# Interface coupling, disorder and dot size from a map of the valley splitting

A quantum dot is moved across a model silicon well with a sharp interface, and its valley splitting $E_v$ is mapped against the position $\mathbf R$ of its centre. Four values summarise the map. They are made up for this exercise and rounded as data are, and their standard errors are taken as independent.

| Quantity | Value | Standard error |
|---|---|---|
| Root-mean-square splitting $\varepsilon=\langle E_v^2\rangle^{1/2}$ | 0.268 meV | 0.003 meV |
| Root-mean-square slope $g=\langle\lvert\nabla E_v\rvert^2\rangle^{1/2}$ | 0.0100 meV/nm | 0.0002 meV/nm |
| Number $n$ of zeros of $E_v$ per area | 2.0 × 10⁹ cm⁻² | 2 × 10⁸ cm⁻² |
| Standard deviation of $E_v^2$ divided by its mean, $v$ | 0.60 | 0.02 |

From the first three values, find the valley coupling due to the interface, the strength of the alloy disorder and the size of the dot, each with its error. Keep the fourth value for a test. At each prompt, write down your prediction before reading on.

## The model

The results hold under four premises.

1. The two valley states have equal diagonal energies and are coupled by a complex matrix element $\Delta$, so $E_v=2|\Delta|$.
2. Wherever it is placed, the dot keeps the normalised circular density $\rho(r)=e^{-r^2/l^2}/(\pi l^2)$.
3. The interface contributes a uniform coupling $\Delta_0$. The alloy contributes complex Gaussian white noise $w$ of zero mean, with $\langle w(\mathbf r)w^*(\mathbf r')\rangle=A\,\delta(\mathbf r-\mathbf r')$ and $\langle w(\mathbf r)w(\mathbf r')\rangle=0$. The dot averages this noise:
$$\Delta(\mathbf R)=\Delta_0+z(\mathbf R),\qquad z(\mathbf R)=\int\rho(|\mathbf r-\mathbf R|)\,w(\mathbf r)\,d^2r .$$
4. Averages over the map equal averages over the disorder, written $\langle\cdots\rangle$.

The unknowns are $|\Delta_0|$, $l$ and the variance $s^2=\langle|z|^2\rangle$ of $\Delta$. A constant phase leaves the statistics of $w$ unchanged, so we choose $\Delta_0$ real and non-negative. We write $\eta=|\Delta_0|^2/s^2$.

## Step 1: the correlation of the coupling

> **Predict.** The noise has no length of its own. Over what distance does $\Delta$ stay correlated?

The covariance at separation $\mathbf d$ is $A$ times the overlap of two displaced densities. Completing the square, $r^2+|\mathbf r-\mathbf d|^2=2|\mathbf r-\mathbf d/2|^2+d^2/2$, gives

$$\langle z(\mathbf R)z^*(\mathbf R+\mathbf d)\rangle=s^2e^{-d^2/(2l^2)},\qquad s^2=\frac{A}{2\pi l^2}.\tag{1}$$

The dot size therefore sets the correlation length.

Write $\Delta=X+iY$. Since $\langle zz\rangle=0$ at any separation and (1) is real, $X$ and $Y$ are independent Gaussian fields, each with half the covariance (1). The first derivatives of (1) and its mixed second derivative vanish at $\mathbf d=0$. Hence $X$, $Y$ and their four first derivatives at one point are mutually independent. The variance of each derivative is minus the curvature of the covariance of $X$ at $\mathbf d=0$:

$$\sigma^2=\frac{s^2}{2l^2}.\tag{2}$$

## Step 2: counting zeros

> **Predict.** Does $E_v$ vanish along lines or at points? If $\Delta_0=0$, does stronger disorder produce more zeros?

A zero requires $X=0$ and $Y=0$. These are two conditions on two coordinates, met at the points where two families of curves cross. Each crossing contributes one to the area integral of $\delta(X)\delta(Y)|J|$, where $J=\partial_xX\,\partial_yY-\partial_yX\,\partial_xY$. The field is smooth and its Gaussian distribution is non-degenerate, so the Kac–Rice formula applies. With values and gradients independent, it reads

$$n=p(0,0)\,\langle|J|\rangle ,$$

where the joint probability density of $X$ and $Y$ is

$$p(X,Y)=\frac{1}{\pi s^2}\exp\left[-\frac{(X-\Delta_0)^2+Y^2}{s^2}\right].$$

The quantity $|J|$ is the area of the parallelogram spanned by $\nabla X$ and $\nabla Y$. Its base $|\nabla X|$ has a Rayleigh distribution with mean $\sigma\sqrt{\pi/2}$. Its height is the modulus of the component of $\nabla Y$ perpendicular to $\nabla X$, which is independent of the base and has mean $\sigma\sqrt{2/\pi}$. Thus $\langle|J|\rangle=\sigma^2$, and (2) gives

$$\boxed{\,n=\frac{e^{-|\Delta_0|^2/s^2}}{2\pi l^2}\,}\tag{3}$$

For $\Delta_0=0$ the disorder strength cancels. Since $e^{-\eta}\le1$, the given density by itself yields a bound, $l\le(2\pi n)^{-1/2}=$ 89 nm. Finding $l$ requires $\eta$.

## Step 3: inverting the data

> **Predict.** Which of $\varepsilon$ and $g$ depends on $\Delta_0$? Can you combine them with $n$ so that both $s$ and $l$ cancel at fixed $\eta$?

Because $z$ has zero mean,

$$\varepsilon^2=4(|\Delta_0|^2+s^2)=4s^2(1+\eta).\tag{4}$$

Away from the zeros, $\nabla E_v=2(\cos\varphi\,\nabla X+\sin\varphi\,\nabla Y)$ with $\varphi=\arg\Delta$. The phase is independent of the gradients, so each of the two components has mean square $4\sigma^2$. The result does not contain $\Delta_0$:

$$g^2=8\sigma^2=\frac{4s^2}{l^2}.\tag{5}$$

Equations (3) to (5) combine into a pure number,

$$Q\equiv\frac{2\pi n\,\varepsilon^2}{g^2}=(1+\eta)\,e^{-\eta}.\tag{6}$$

The right side equals 1 at $\eta=0$, has derivative $-\eta e^{-\eta}$ and tends to zero at large $\eta$. There is therefore a single solution for $0<Q\le1$, and no choice of parameters produces $Q>1$.

The data give $Q=$ 0.0903, and the root of (6) is $\eta=$ 4.02. The parameters follow in turn:

$$s=\frac{\varepsilon}{2\sqrt{1+\eta}},\qquad|\Delta_0|=s\sqrt\eta,\qquad l=\frac{2s}{g}.\tag{7}$$

They are $s=$ 0.0598 meV, $|\Delta_0|=$ 0.1199 meV and $l=$ 12.0 nm.

## Step 4: carrying the errors through

> **Predict.** The relative errors of $\varepsilon$, $g$ and $n$ are 1.1%, 2.0% and 10%. Which contributes most to the error of $l$?

We work to first order in the errors, with $\eta>0$. Differentiating the logarithm of (6) gives

$$\delta\eta=-\frac{1+\eta}{\eta}\,\delta\ln Q,\qquad\delta\ln Q=2\,\delta\ln\varepsilon-2\,\delta\ln g+\delta\ln n.\tag{8}$$

From (7),

$$\delta\ln s=\delta\ln\varepsilon-\frac{\delta\eta}{2(1+\eta)},\qquad\delta\ln|\Delta_0|=\delta\ln s+\frac{\delta\eta}{2\eta},\qquad\delta\ln l=\delta\ln s-\delta\ln g .$$

Inserting (8) yields

$$\begin{pmatrix}\delta\ln|\Delta_0|\\ \delta\ln s\\ \delta\ln l\end{pmatrix}=\begin{pmatrix}1-\dfrac1{\eta^2}&\dfrac1{\eta^2}&-\dfrac1{2\eta^2}\\ 1+\dfrac1\eta&-\dfrac1\eta&\dfrac1{2\eta}\\ 1+\dfrac1\eta&-1-\dfrac1\eta&\dfrac1{2\eta}\end{pmatrix}\begin{pmatrix}\delta\ln\varepsilon\\ \delta\ln g\\ \delta\ln n\end{pmatrix}.\tag{9}$$

Each contribution to a relative error is the modulus of a matrix entry times the relative error of the datum. Independent contributions add in quadrature.

| Parameter | From $\varepsilon$ | From $g$ | From $n$ | Result |
|---|---|---|---|---|
| $\lvert\Delta_0\rvert$ | 1.05% | 0.12% | 0.31% | (0.1199 ± 0.0013) meV |
| $s$ | 1.40% | 0.50% | 1.24% | (0.0598 ± 0.0012) meV |
| $l$ | 1.40% | 2.50% | 1.24% | (12.0 ± 0.4) nm |

The slope contributes most to the error of $l$. The zero density, the least precise of the three data, contributes least: it depends exponentially on $\eta$, and its relative error enters with the factor $1/(2\eta)$. As $\eta\to0$ the entries of (9) diverge, because the right side of (6) becomes flat.

The errors of $|\Delta_0|$ and $s$ share the same data, so the error of their ratio must be taken from (8). The standard error of $\eta$ is 0.14, and $\delta\sqrt\eta=\delta\eta/(2\sqrt\eta)$ gives

$|\Delta_0|/s=$ 2.00 ± 0.03.

Within one standard error, the model well has $|\Delta_0|/s=$ 2 and holds a dot with $l=$ 12 nm.

## Step 5: testing with the unused value

> **Predict.** Which parameters fix $v$? Would $v$, whose relative error is smaller than that of $n$, determine $\eta$ more precisely?

Expand $|\Delta|^2=\Delta_0^2+2\Delta_0\operatorname{Re}z+|z|^2$. The middle term has variance $2\Delta_0^2s^2$. The last term is exponentially distributed, with variance $s^4$. Their covariance vanishes because their product is odd in $z$. Dividing the standard deviation by the mean $s^2(1+\eta)$ gives a function of $\eta$ alone:

$$v=\frac{\sqrt{1+2\eta}}{1+\eta},\qquad\delta\ln v=-\frac{\eta\,\delta\eta}{(1+\eta)(1+2\eta)}.\tag{10}$$

The inferred $\eta$ predicts $v=$ 0.599 ± 0.007, which agrees with the given 0.60 ± 0.02 within its error.

Read in reverse at the same $\eta$, equation (10) turns the error of the given $v$ into an error of 0.38 in $\eta$, against 0.14 from (8). For these data, the zero density combined with $\varepsilon$ and $g$ fixes the ratio of interface coupling to disorder more precisely than the spread of $E_v^2$ does.

The plot below shows $Q$ from (6) and $v$ from (10) against $\eta$ on a logarithmic vertical axis; both curves meet their data values near $\eta=$ 4.0. There $\ln Q$ falls by 0.80 per unit of $\eta$, but $\ln v$ by only 0.089. The steeper curve fixes $\eta$ more tightly, even though the relative error of $Q$ is 11% and that of $v$ only 3.3%.

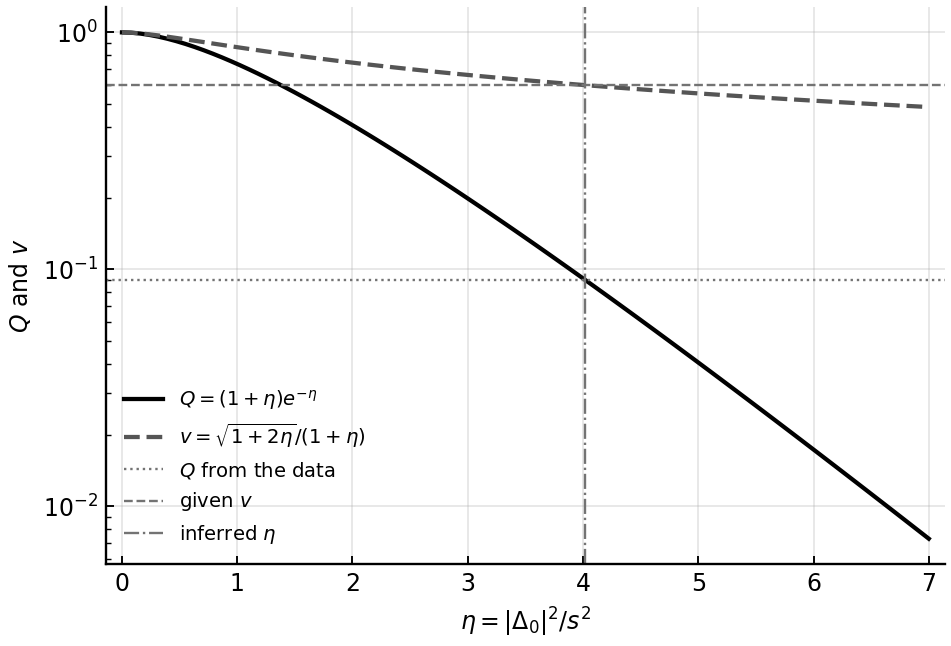

